# Shot-noise roughness of a growing silicon film: the exponent I got wrong

## Model and conventions

I want the roughness of a model silicon film grown from dichlorosilane at 750 °C and 20 nm/min, when the film is 100 nm thick. The height $h(x,y,t)$ obeys

$$\partial_t h = R - K\nabla^4 h + \eta,\qquad \nabla^4=(\partial_x^2+\partial_y^2)^2 ,$$

with growth rate $R$ and an isotropic, constant surface-diffusion coefficient $K$ (length⁴/time). The surface starts flat and is laterally infinite. I treat height as continuous and keep deposition noise as the sole noise source.

Each deposition event adds one atom of volume $\Omega$, at a random place and time independent of all other events. No atoms leave. On an area $A$ the number of events in time $t$ is then Poisson distributed with mean and variance $RAt/\Omega$. Each event raises the mean height by $\Omega/A$, so the mean height has variance $\Omega Rt/A$. This fixes the noise strength:

$$\langle\eta(\mathbf r,t)\,\eta(\mathbf r',t')\rangle=\Omega R\,\delta^2(\mathbf r-\mathbf r')\,\delta(t-t').$$

The roughness is $w^2=\langle (h-\bar h)^2\rangle$, where $\bar h$ is the average over the whole surface.

For numbers I use an assumed atomic volume $\Omega=$ 0.02 nm³ and an assumed $K=$ 100 nm⁴/s at the growth temperature. The growth time is 300 s. The roughness values below therefore belong to this model.

## First attempt (wrong)

**This attempt is wrong; I keep it to locate the error.**

I pictured a height profile along $x$ and cut the surface into strips of width $b$. Averaging the noise across a strip gives the strength $\Omega R/b$ per unit length. For the strip height $H(x,t)$ I then wrote

$$\partial_t H = R-K\,\partial_x^4H+\eta_b. \tag{W}$$

A mode of wavenumber $q$ decays at the rate $Kq^4$, so its variance decays at twice that rate. Summing over the modes of a line,

$$w_1^2=\frac{\Omega R}{b}\int_0^t ds\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,e^{-2Kq^4s}
=\frac{\Omega R}{b}\,\frac{\Gamma(1/4)}{3\pi\,K^{1/4}\,2^{1/4}}\,t^{3/4}.$$

I concluded that $w\propto t^{3/8}$. With an assumed strip width $b=$ 0.4 nm, this gave $w_1=$ 0.351 nm. **Both the exponent and this value are wrong for the surface.**

## The symptom

The answer contains $b$, but the equation for $h$ does not. Doubling the strip width would halve $w_1^2$, although nothing about the film has changed.

Dimensions make the contradiction sharper. The equation is linear, so $w^2$ is proportional to the noise strength $\Omega R$. The steady rise $Rt$ drops out of $h-\bar h$. What remains is

$$w^2=C\,\Omega R\,K^{\alpha}t^{\beta},$$

with a pure number $C$. Both $\Omega R$ and $K$ have dimension length⁴/time. Matching lengths gives $2+4\alpha=0$, so $\alpha=-1/2$. Matching times gives $-1-\alpha+\beta=0$, so $\beta=1/2$. Hence $w\propto t^{1/4}$, and the law $w\propto t^{3/8}$ cannot come from this model.

## The faulty line

The faulty line is (W). Averaging $\nabla^4h$ over a strip $0<y<b$ actually gives

$$\frac1b\int_0^b\nabla^4h\,dy=\partial_x^4H+\frac1b\Big[2\,\partial_x^2\partial_yh+\partial_y^3h\Big]_{y=0}^{y=b}.$$

I had dropped the bracket. It carries the exchange of atoms with the neighbouring strips. Equation (W) therefore describes isolated strips, each smoothing itself along $x$ alone.

The same mistake is visible in the mode sum. The band $|q_y|<\pi/b$ contributes

$$\int_{-\pi/b}^{\pi/b}\frac{dq_y}{2\pi}=\frac1b .$$

My one-dimensional result thus gives every mode in that band the variance it would have at $q_y=0$. But the factor $e^{-2(q_x^2+q_y^2)^2Ks}$ falls as $|q_y|$ grows, so these modes were assigned too much roughness.

## Mended derivation

I now keep both wavevector components. On a periodic area $A$, let

$$h_{\mathbf q}=A^{-1/2}\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}(h-Rt),\qquad q^2=q_x^2+q_y^2 .$$

Each mode obeys $\dot h_{\mathbf q}=-Kq^4h_{\mathbf q}+\eta_{\mathbf q}$, with $\langle\eta_{\mathbf q}(t)\eta_{\mathbf q}^*(t')\rangle=\Omega R\,\delta(t-t')$. Starting from a flat surface,

$$\langle|h_{\mathbf q}|^2\rangle=\Omega R\int_0^t ds\,e^{-2Kq^4s}
=\Omega R\,\frac{1-e^{-2Kq^4t}}{2Kq^4}\qquad(q\neq0).$$

The roughness is $w^2=A^{-1}\sum_{\mathbf q\ne0}\langle|h_{\mathbf q}|^2\rangle$. For $A\to\infty$ at fixed $t$, the sum becomes an integral over the plane of wavevectors:

$$w^2=\Omega R\int_0^t ds\int\frac{d^2q}{(2\pi)^2}\,e^{-2Kq^4s}
=\Omega R\int_0^t ds\int_0^\infty\frac{q\,dq}{2\pi}\,e^{-2Kq^4s}.$$

The factor $q\,dq$ is what the line calculation lacked. With $u=q^2$ the inner integral is Gaussian:

$$\int_0^\infty\frac{q\,dq}{2\pi}\,e^{-2Kq^4s}
=\frac1{4\pi}\int_0^\infty du\,e^{-2Ksu^2}
=\frac1{8\pi}\sqrt{\frac{\pi}{2Ks}} .$$

Since $\int_0^t s^{-1/2}ds=2\sqrt t$,

$$\boxed{\,w^2=\frac{\Omega R}{2}\sqrt{\frac{t}{8\pi K}}\,,\qquad w\propto t^{1/4}\,}$$

The strip width is gone, and the powers of $K$ and $t$ agree with the dimensional argument.

## Size of the error

For the 100 nm film the mended result is $w=$ 0.0339 nm, against $w_1=$ 0.351 nm from the wrong attempt. The wrong value is too large by a factor of 10.3.

Dividing the two formulas shows what controls this factor:

$$\frac{w_1^2}{w^2}=\frac{2^{9/4}\,\Gamma(1/4)}{3\sqrt\pi}\,\frac{(Kt)^{1/4}}{b}.$$

The factor depends on the assumed $K$ and $b$, and it grows with time as $t^{1/8}$.

I can also isolate the exponent error, free of $b$. Suppose I take the correct roughness at a thickness of 20 nm, which is 0.0227 nm, and extrapolate to 100 nm at the same growth rate:

| Law used | Predicted $w$ at 100 nm thickness |
|---|---|
| $w\propto t^{3/8}$ (wrong) | 0.0415 nm |
| $w\propto t^{1/4}$ (mended) | 0.0339 nm |

The wrong exponent alone overestimates the roughness by 22.3 %. This percentage depends on the thickness ratio alone, because the common starting value cancels and leaves $(t_2/t_1)^{3/8-1/4}=(t_2/t_1)^{1/8}$.

The roughness $w$ is plotted against film thickness for both laws, starting from the correct value at 20 nm, with the growth rate fixed at 20 nm/min, $K=$ 100 nm⁴/s and $\Omega=$ 0.02 nm³. The curves start together and separate as the film thickens, reaching the two tabulated values at 100 nm.

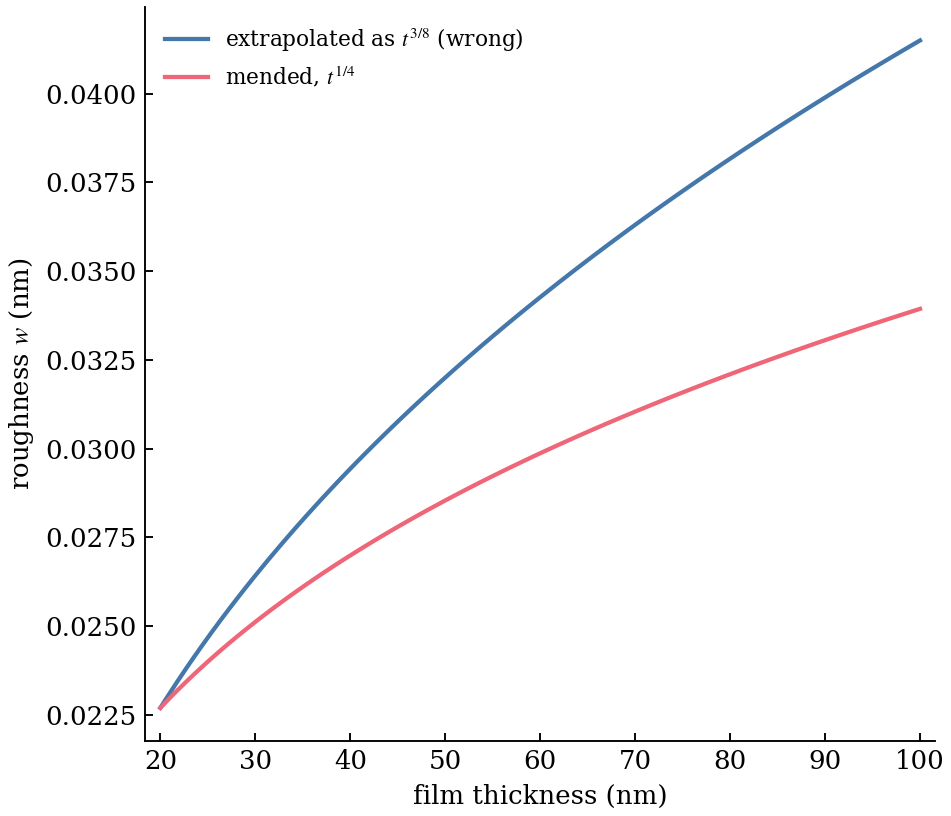

